## Question

**Does solute enrichment in the meniscus shift the withdrawal speed that leaves the least residue?**

I pull a hydrophilic wafer vertically out of surfactant-free colloidal silica in water. The silica volume fraction in the bath is $\phi_0$ = 2 %. For the dried silica volume per area of one wafer face I use

$$M(U)=\phi_0\left(\frac{Q}{U}+B\,U^{2/3}\right),$$

where $U$ is the withdrawal speed, $Q$ is the volume of water evaporating from the meniscus per width and time, and $B\,U^{2/3}$ is the Landau–Levich film thickness. Setting $dM/dU=0$ gives

$$U_0=\left(\frac{3Q}{2B}\right)^{3/5},$$

with the evaporative term making up 2/5 of the total.

But $B$ contains the viscosity, and I treat it as a constant. Evaporation concentrates the silica in the meniscus, so the liquid that forms the film should be more viscous than the bath. Does this move the optimum up or down, and by how much?

## Answer

**It moves up, by a fraction $\tfrac25 k\phi_0$ to first order, where $k$ is the slope of relative viscosity against volume fraction.** With Einstein's $k=5/2$ for dilute hard spheres, the fractional shift is $\phi_0$ itself. This holds if your $B$ belongs to the bath suspension. If it belongs to pure water, the first-order shift is zero, as shown further down.

### Where constant viscosity enters

Treat the meniscus as a well-mixed pocket in steady state. Bath liquid flows in, water evaporates at the rate $Q$, and a film of thickness $h$ leaves with the wafer. No silica returns to the bath. Per unit width, the pocket takes in the volume $Q+Uh$ per time, so the silica balance is

$$U M=\phi_0\,(Q+Uh)\quad\Rightarrow\quad M=\phi_0\left(\frac{Q}{U}+h\right).$$

The sum of two terms is therefore a conservation law, and viscosity plays no part in it. Here $Q$ counts evaporation before the film thickness is set. Water lost later from the film leaves its silica in place and adds nothing to $M$.

Viscosity enters through $h$. Let $x$ point up the wafer and $y$ away from it. In the short zone where the thickness is set, I neglect gravity and evaporation and take a stress-free surface. With surface tension $\gamma$, viscosity $\eta$ and local thickness $H(x)$, the lubrication velocity is

$$u=U+\frac{\gamma H'''}{\eta}\left(Hy-\frac{y^2}{2}\right).$$

Integrating from 0 to $H$ and setting the flux equal to $Uh$ gives

$$H'''=\frac{3\eta U}{\gamma}\,\frac{h-H}{H^3}.$$

Write $\mathrm{Ca}=\eta U/\gamma$. Measuring $H$ in units of $h$ and $x$ in units of $h/(3\,\mathrm{Ca})^{1/3}$ removes every parameter from this equation. The solution that joins the flat film then has a limiting curvature $C(3\,\mathrm{Ca})^{2/3}/h$ towards the bath, with $C$ a pure number. It must match the curvature $\sqrt2/\ell_c$ at the top of a static meniscus on a fully wetted vertical wall, where $\ell_c=\sqrt{\gamma/(\rho g)}$. Hence

$$h=\frac{C\,\ell_c}{\sqrt2}\left(\frac{3\eta U}{\gamma}\right)^{2/3}\propto\eta^{2/3}U^{2/3}.$$

Calling the prefactor $B$ a constant means giving the film-forming liquid the viscosity of the bath. The silica balance says otherwise. The volume fraction in the departing film is

$$\phi_f=\frac{M}{h}=\phi_0(1+r),\qquad r=\frac{Q}{Uh}.$$

At your optimum the two terms stand in the ratio 2 : 3, so $r=2/3$ and the film carries $\tfrac53\phi_0$.

### The first correction

Let the viscosity follow $\eta=\eta_w(1+k\phi)$, with $\eta_w$ that of water. Keep $Q$, $\gamma$ and the density in $\ell_c$ at their bath values, which isolates the effect of viscosity. Relative to the bath,

$$\frac{\eta(\phi_f)}{\eta(\phi_0)}=1+\beta r,\qquad \beta=\frac{k\phi_0}{1+k\phi_0}.$$

The film thickness now obeys an implicit equation,

$$h=B\,U^{2/3}\left(1+\beta\frac{Q}{Uh}\right)^{2/3}.$$

For small $\beta r$, replace $h$ on the right by $BU^{2/3}$ and expand:

$$h\simeq B\,U^{2/3}+\frac{2\beta}{3}\,\frac{Q}{U}.$$

The factor $BU^{2/3}$ cancels in the second term, so the added thickness has the same speed dependence as the evaporative term. The residue becomes

$$M\simeq\phi_0\left[\left(1+\frac{2\beta}{3}\right)\frac{Q}{U}+B\,U^{2/3}\right].$$

This is your formula with a larger $Q$. Since $U_0\propto Q^{3/5}$ and the minimum residue scales as $Q^{2/5}B^{3/5}$,

$$\boxed{\frac{\delta U}{U_0}=\frac{2\beta}{5},\qquad \frac{\delta M_{\min}}{M_{\min}}=\frac{4\beta}{15}}$$

The sign follows from the $1/U$ dependence. Enrichment thickens the film most at low speed, so pulling faster reduces the added residue.

The share of the actual evaporative term $Q/U$ at the minimum drops from $2/5$ to $2/5-4\beta/15$. The rest of the enlarged $1/U$ term is extra film thickness.

### Solving without the expansion

The same model can be minimised at finite $\beta$. Use $r$ as the variable instead of $U$:

$$U^{5/3}=\frac{Q}{B\,r(1+\beta r)^{2/3}},\qquad M=\phi_0\frac{Q}{U}\left(1+\frac1r\right).$$

Each $r>0$ corresponds to one speed. Eliminating $U$ gives

$$M\propto r^{-2/5}(1+\beta r)^{2/5}(1+r).$$

This diverges for $r\to0$ and for $r\to\infty$. Setting its logarithmic derivative to zero yields

$$5\beta r^2+3r-2=0\quad\Rightarrow\quad r_*=\frac{4}{3+\sqrt{9+40\beta}},$$

the single positive root, and hence the minimum. The optimum speed is

$$\frac{U_*}{U_0}=\left[\frac{2}{3\,r_*(1+\beta r_*)^{2/3}}\right]^{3/5}.$$

Expanding this for small $\beta$ returns $1+2\beta/5$, in agreement with the first correction.

### Size for your suspension

I take a model suspension with Einstein's $k=5/2$, which gives $\beta$ = 0.0476. Two more inputs set the absolute scale:

- an assumed meniscus evaporation $Q$ = 10⁻¹⁰ m²/s;
- an assumed film thickness $h_r$ = 900 nm at an assumed speed $U_r$ = 0.5 mm/s, for the bath suspension without evaporation.

The second item fixes $B=h_r/U_r^{2/3}$, so that

$$U_0=U_r\left(\frac{3Q}{2h_rU_r}\right)^{3/5}.$$

| At the minimum | Constant viscosity | First correction | Without expansion |
|---|---:|---:|---:|
| Speed (mm/s) | 0.2586 | 0.2636 | 0.2632 |
| Silica volume per area (nm) | 19.33 | 19.58 | 19.57 |
| Share of $Q/U$ in the total | 0.400 | 0.387 | 0.388 |

The first correction raises the optimum speed by 1.90 %, and the solution without expansion raises it by 1.77 %. For the minimum residue the increases are 1.27 % and 1.23 %. These percentages depend on $k$ and $\phi_0$ but not on the assumed $Q$, $h_r$ and $U_r$.

The plot below shows how far the optimum speed rises above $U_0$ as the silica fraction in the bath varies, with $k=5/2$ held fixed and $B$ taken for the bath suspension. The two curves leave the origin with the same slope, then separate as $\phi_0$ grows, with the first correction overestimating the shift. At your 2 % they are still close together.

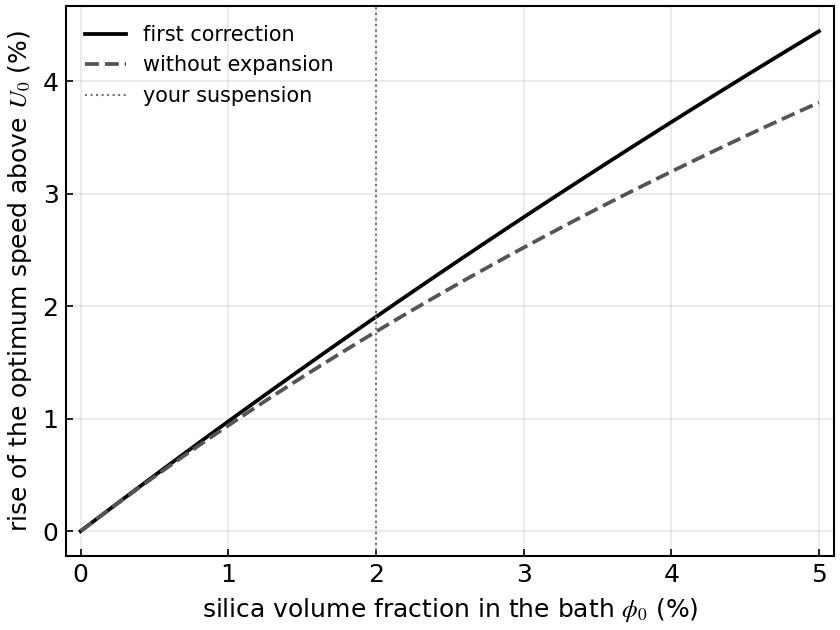

### What it costs to keep the old speed

Near the corrected optimum $U_*$, put $U=U_*e^{s}$. To leading order,

$$\frac{M}{M_{\min}}=\frac25e^{-s}+\frac35e^{2s/3}=1+\frac{s^2}{3}+\dots$$

Staying at $U_0$ means $s\simeq-2\beta/5$, so the excess residue is $4\beta^2/75$. It is second order in $\beta$. Solving the implicit film equation at $U_0$ gives an excess of 0.010 % for your suspension. The enrichment changes the amount of residue at first order, but retuning the speed recovers a second-order part of it.

### Check where your $Q$ and $B$ come from

**$Q$ from a fit.** Suppose you measure $M$ at several speeds where $\beta r$ is small and fit $\phi_0(Q_{\rm fit}/U+BU^{2/3})$. To first order the fit returns

$$Q_{\rm fit}=Q\left(1+\frac{2\beta}{3}\right).$$

Your original formula with $Q_{\rm fit}$ then already gives the shifted optimum, and applying the correction again would count it twice. A $Q$ obtained from the water loss itself does need the factor.

**$B$ from pure water.** Let $B_w$ be the Landau–Levich prefactor with the viscosity of water. The whole silica content of the film now counts as a correction:

$$h=B_wU^{2/3}\bigl[1+k\phi_0(1+r)\bigr]^{2/3}\simeq B_wU^{2/3}+\frac{2k\phi_0}{3}\left(B_wU^{2/3}+\frac{Q}{U}\right).$$

The bracket is the uncorrected sum, so

$$M\simeq\phi_0\left(1+\frac{2k\phi_0}{3}\right)\left(\frac{Q}{U}+B_wU^{2/3}\right).$$

The curve is scaled as a whole and its minimum stays at the same speed. Two first-order effects cancel: the higher bath viscosity lowers the optimum by the fraction $\tfrac25k\phi_0$, and the enrichment raises it by the same fraction.

For your suspension, the pure-water prefactor puts the optimum at 0.2637 mm/s. The model solved without expansion lies 0.19 % below that. The residue has no such cancellation: relative to the pure-water estimate, its minimum rises by the fraction $\tfrac23k\phi_0$ at first order, which is 3.33 % here.

So with $B$ taken from the bath suspension and $Q$ from the water loss, use

$$U_*\simeq\left[\frac{3Q}{2B}\left(1+\frac{2\beta}{3}\right)\right]^{3/5}.$$

With $B_w$ from pure water, your original formula for the speed stands to first order in $\phi_0$, and the residue it predicts has to be multiplied by $1+\tfrac23k\phi_0$.